\section*{Ion desorption in a pumped beam tube}

A beam of singly charged positive ions runs along the axis of a narrow copper tube in a model ion implanter. The residual gas is carbon monoxide. The beam ionises some of it, the gas ions strike the wall, and each impact releases more gas. The question is how far the pressure midway between two pumps rises when the beam is switched on.

The tube has radius $r=$ 1 cm and temperature $T=$ 300 K. Pumps sit at $x=-L$ and $x=L$ with $L=$ 50 cm, and they are ideal: the molecular density $n(x)$ vanishes there. The beam current is $I=$ 35 mA. Three parameters are assumed: an ionisation cross section $\sigma=$ 1 \AA$^2$ per beam particle, a yield $\eta=$ 4 and a thermal outgassing flux $J=$ 2.0 × 10¹³ m$^{-2}$\,s$^{-1}$. All results below therefore belong to the model.

The conventions are these. Every gas ion reaches the wall at once, is neutralised and returns to the gas as one molecule; $\eta$ counts the molecules released in addition. The beam current is the same at every $x$, and the beam does not touch the wall. Gas molecules collide with the wall alone and leave it diffusely. The density varies slowly over one tube radius, and the pressure is $p=nk_{\mathrm B}T$.

With elementary charge $e$, the beam carries $I/e$ particles per second. It makes $\sigma nI/e$ ions per unit length and time, so ion impact adds $\eta\sigma nI/e$ molecules per unit length and time. Thermal outgassing adds $q=2\pi rJ$. If the flow along the tube is $-C\,dn/dx$, where $C$ is conductance times length, the steady gas balance is
\begin{equation}
C\frac{d^2n}{dx^2}+\frac{\eta\sigma I}{e}\,n+q=0,\qquad n(\pm L)=0.
\label{balance}
\end{equation}
It is convenient to write
\begin{equation}
s=\frac{x}{L},\qquad u=\frac{Cn}{qL^2},\qquad \theta^2=\frac{\eta\sigma I L^2}{eC}.
\label{scaled}
\end{equation}
The balance then reads $u''+\theta^2u+1=0$ with $u(\pm1)=0$, where primes denote derivatives with respect to $s$.

\subsection*{The value of $C$}

Let $\alpha$ be the angle between a molecule's velocity and the axis, and let $\rho$ be the distance to the wall, measured across the tube, back along its path. The molecule left the wall a length $\rho\cot\alpha$ upstream. The density there differs from the local one by $-\rho\cot\alpha\,dn/dx$. With mean speed $\bar v$, the flow through the cross section is
\begin{equation}
-\frac{\bar v}{4\pi}\frac{dn}{dx}\int dA\int_0^{2\pi}\rho\,d\varphi\int_0^{\pi}\cos^2\alpha\,d\alpha .
\end{equation}
The last integral is $\pi/2$. For a fixed azimuth $\varphi$, a chord at offset $b$ from the axis has length $2\sqrt{r^2-b^2}$ and contributes half its square to the area integral of $\rho$. That integral is thus $\int_{-r}^{r}2(r^2-b^2)\,db=8r^3/3$, and
\begin{equation}
C=\frac{2\pi r^3}{3}\,\bar v,\qquad \bar v=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}} .
\label{conductance}
\end{equation}
For a molecular mass $m=$ 28 amu, this gives $\bar v=$ 476 m/s and $C=$ 9.98 × 10⁻⁴ m$^4$/s.

\section*{Wrong attempt: a straight line up to the threshold}

\textbf{This attempt is wrong.} It starts from the tube without beam. There $u''=-1$, so
\begin{equation}
u_0=\frac{1-s^2}{2},\qquad p_0(0)=\frac{k_{\mathrm B}TqL^2}{2C}.
\end{equation}
The centre pressure without beam is 6.52 × 10⁻⁷ Pa. The attempt now lets the beam ionise this gas and adds the desorbed molecules to the source:
\begin{equation}
u_1''=-1-\theta^2u_0 .
\label{fault}
\end{equation}
Two integrations with $u_1(\pm1)=0$ give
\begin{equation}
u_1=\frac{1-s^2}{2}+\frac{\theta^2}{24}\left(5-6s^2+s^4\right).
\label{linear}
\end{equation}
At the centre the ratio to the pressure without beam is
\begin{equation}
G_1=\frac{u_1(0)}{u_0(0)}=1+\frac{5}{12}\,\theta^2 .
\label{linearratio}
\end{equation}
Since $\theta^2$ is proportional to $I$, this is a straight line in the current. The attempt also knows the threshold current $I_c$, at which $\theta=\pi/2$. It concludes that the pressure follows the line up to $I_c$ and reaches $1+5\pi^2/48=$ 2.03 times its starting value there.

\textbf{Wrong answer:} at 35 mA the centre pressure is 1.91 times the pressure without beam, or 1.25 × 10⁻⁶ Pa.

\section*{The symptom}

A steady tube must lose as much gas through its ends as its wall releases. The profile (\ref{linear}) has $-u_1'(1)=1+\theta^2/3$, so the outflow through both ends is
\begin{equation}
Q_{\mathrm{out}}=2qL\left(1+\frac{\theta^2}{3}\right).
\end{equation}
The wall's release follows from the density that the attempt itself predicts:
\begin{equation}
Q_{\mathrm{in}}=qL\left(2+\theta^2\int_{-1}^{1}u_1\,ds\right)
=qL\left(2+\frac{2\theta^2}{3}+\frac{4\theta^4}{15}\right).
\end{equation}
The two differ by
\begin{equation}
Q_{\mathrm{in}}-Q_{\mathrm{out}}=\frac{4}{15}\,\theta^4qL>0 .
\end{equation}
At 35 mA the surplus is 37.0 percent of the outflow. The predicted state is not steady: more gas enters the tube than leaves it.

\section*{The faulty line}

The fault is equation (\ref{fault}). It evaluates ionisation with the density $u_0$ of the tube without beam. The beam ionises the gas that is present, including the molecules which earlier ions have released. The source term must therefore be $\theta^2u$, with the same unknown $u$ that stands on the left:
\begin{equation}
u''=-1-\theta^2u .
\label{mended}
\end{equation}
This closes the feedback loop, and the response to the current is no longer a straight line.

\section*{The mended derivation}

\subsection*{The steady pressure}

A particular solution of (\ref{mended}) is $-1/\theta^2$. Adding a multiple of $\cos\theta s$ and imposing $u(\pm1)=0$ gives
\begin{equation}
u=\frac{1}{\theta^2}\left(\frac{\cos\theta s}{\cos\theta}-1\right),\qquad 0<\theta<\frac{\pi}{2}.
\label{solution}
\end{equation}
In this range $\cos\theta s>\cos\theta>0$ between the pumps, so the density is positive. The solution is also unique: the difference of two solutions would obey $w''+\theta^2w=0$ with $w(\pm1)=0$, which forces $w=0$ for $0<\theta<\pi/2$.

The centre pressure, relative to its value without beam, is
\begin{equation}
G=\frac{u(0)}{u_0(0)}=\frac{2}{\theta^2}\left(\frac{1}{\cos\theta}-1\right)
=1+\frac{5}{12}\theta^2+\frac{61}{360}\theta^4+\cdots .
\label{ratio}
\end{equation}
The first two terms are the straight line (\ref{linearratio}). All further coefficients are positive, because those of the secant series are. The straight line thus lies below the correct pressure at every current between zero and the threshold.

\subsection*{Why no steady state exists beyond the threshold}

The formula (\ref{solution}) covers $\theta<\pi/2$. To settle the other currents, let the density depend on time, with the same flow law and with $A=\pi r^2$:
\begin{equation}
A\frac{\partial n}{\partial t}=C\frac{\partial^2n}{\partial x^2}+\frac{\eta\sigma I}{e}\,n+q .
\end{equation}
Multiply by $\cos(\pi x/2L)$, which is positive between the pumps, and integrate from $-L$ to $L$. Both the cosine and $n$ vanish at the ends, so two integrations by parts leave no boundary terms. The weighted gas content
\begin{equation}
N(t)=\int_{-L}^{L}n\cos\frac{\pi x}{2L}\,dx
\end{equation}
obeys
\begin{equation}
A\frac{dN}{dt}=\left(\frac{\eta\sigma I}{e}-\frac{\pi^2C}{4L^2}\right)N+\frac{4qL}{\pi}.
\label{growth}
\end{equation}
Here $N\ge0$ and $q>0$. If the bracket is zero or positive, the right-hand side is positive and $N$ cannot be constant. A steady pressure therefore requires a negative bracket, and (\ref{solution}) supplies the steady pressure for each positive current that meets this condition. The criterion is
\begin{equation}
\eta I<\eta I_c=\frac{\pi^2eC}{4\sigma L^2}.
\label{critical}
\end{equation}
For the model tube, $\eta I_c=$ 158 mA and $I_c=$ 39.4 mA.

Above $I_c$, equation (\ref{growth}) gives exponential growth with the time constant
\begin{equation}
\tau=\frac{4AL^2}{\pi^2C\,(I/I_c-1)} .
\end{equation}
At 45 mA it is 0.226 s. This is the runaway.

\subsection*{The approach to the threshold}

From (\ref{scaled}) and (\ref{critical}), $\theta=(\pi/2)\sqrt{I/I_c}$. As $I$ approaches $I_c$ from below, $\cos\theta$ tends to zero as $(\pi/4)(1-I/I_c)$. Equation (\ref{ratio}) then gives
\begin{equation}
\lim_{I\to I_c}\left(1-\frac{I}{I_c}\right)G=\frac{32}{\pi^3}.
\end{equation}
The pressure diverges at the threshold, where the straight line gives the finite ratio 2.03. The reciprocal $1/G$ falls to zero there, with slope $-\pi^3/32$ against $I/I_c$.

\section*{The size of the error}

At 35 mA the beam runs at 88.8 percent of the critical current. Equation (\ref{ratio}) gives $G=$ 9.14 and a centre pressure of 5.96 × 10⁻⁶ Pa. The wrong attempt gave 1.25 × 10⁻⁶ Pa, so the correct pressure is 4.78 times as high. The table follows the error as the current rises.

\begin{center}
\begin{tabular}{cccc}
\hline
$I$ (mA) & straight line $G_1$ & correct $G$ & $G/G_1$\\
\hline
10 & 1.26 & 1.35 & 1.07\\
20 & 1.52 & 2.06 & 1.35\\
30 & 1.78 & 4.28 & 2.40\\
35 & 1.91 & 9.14 & 4.78\\
\hline
\end{tabular}
\end{center}

The error also carries over to a current limit. Suppose the centre pressure may at most double. The straight line (\ref{linearratio}) reaches 2 at $\theta^2=12/5$, which corresponds to
\begin{equation}
I=\frac{48}{5\pi^2}\,I_c .
\end{equation}
This is 38.4 mA. Solving $G=2$ with (\ref{ratio}) instead gives 19.4 mA. The straight line thus permits 1.97 times the correct current. At the current it permits, the centre pressure is 37.7 times the pressure without beam instead of twice that pressure.

The straight line $G_1$ is compared with the correct ratio $G$ in the figure, on a logarithmic pressure scale, as the beam current varies in the carbon monoxide model tube with $r=$ 1 cm, $L=$ 50 cm, $T=$ 300 K, $\sigma=$ 1 \AA$^2$ and $\eta=$ 4 held fixed. The correct curve crosses the level of doubled pressure at 19.4 mA, whereas the straight line, bent here by the logarithmic scale, reaches it only at 38.4 mA. By then the correct curve is rising steeply towards the threshold at 39.4 mA, just beyond the plotted range.

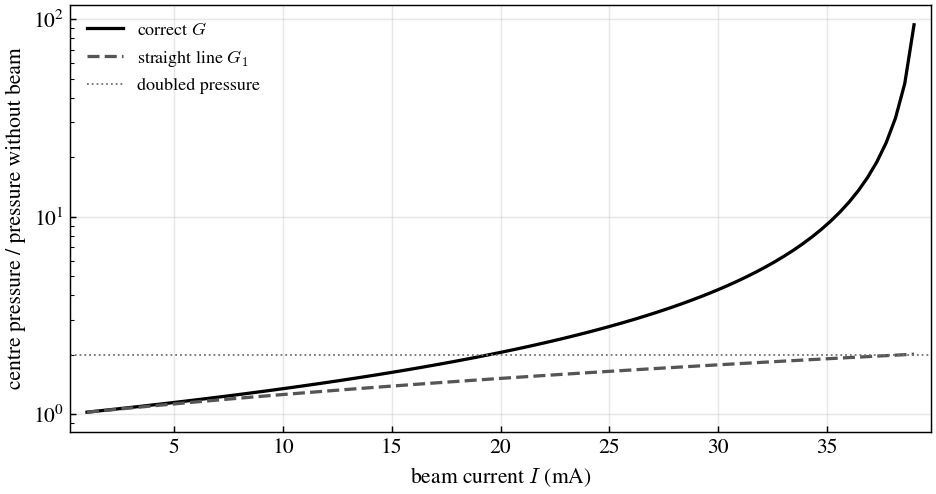

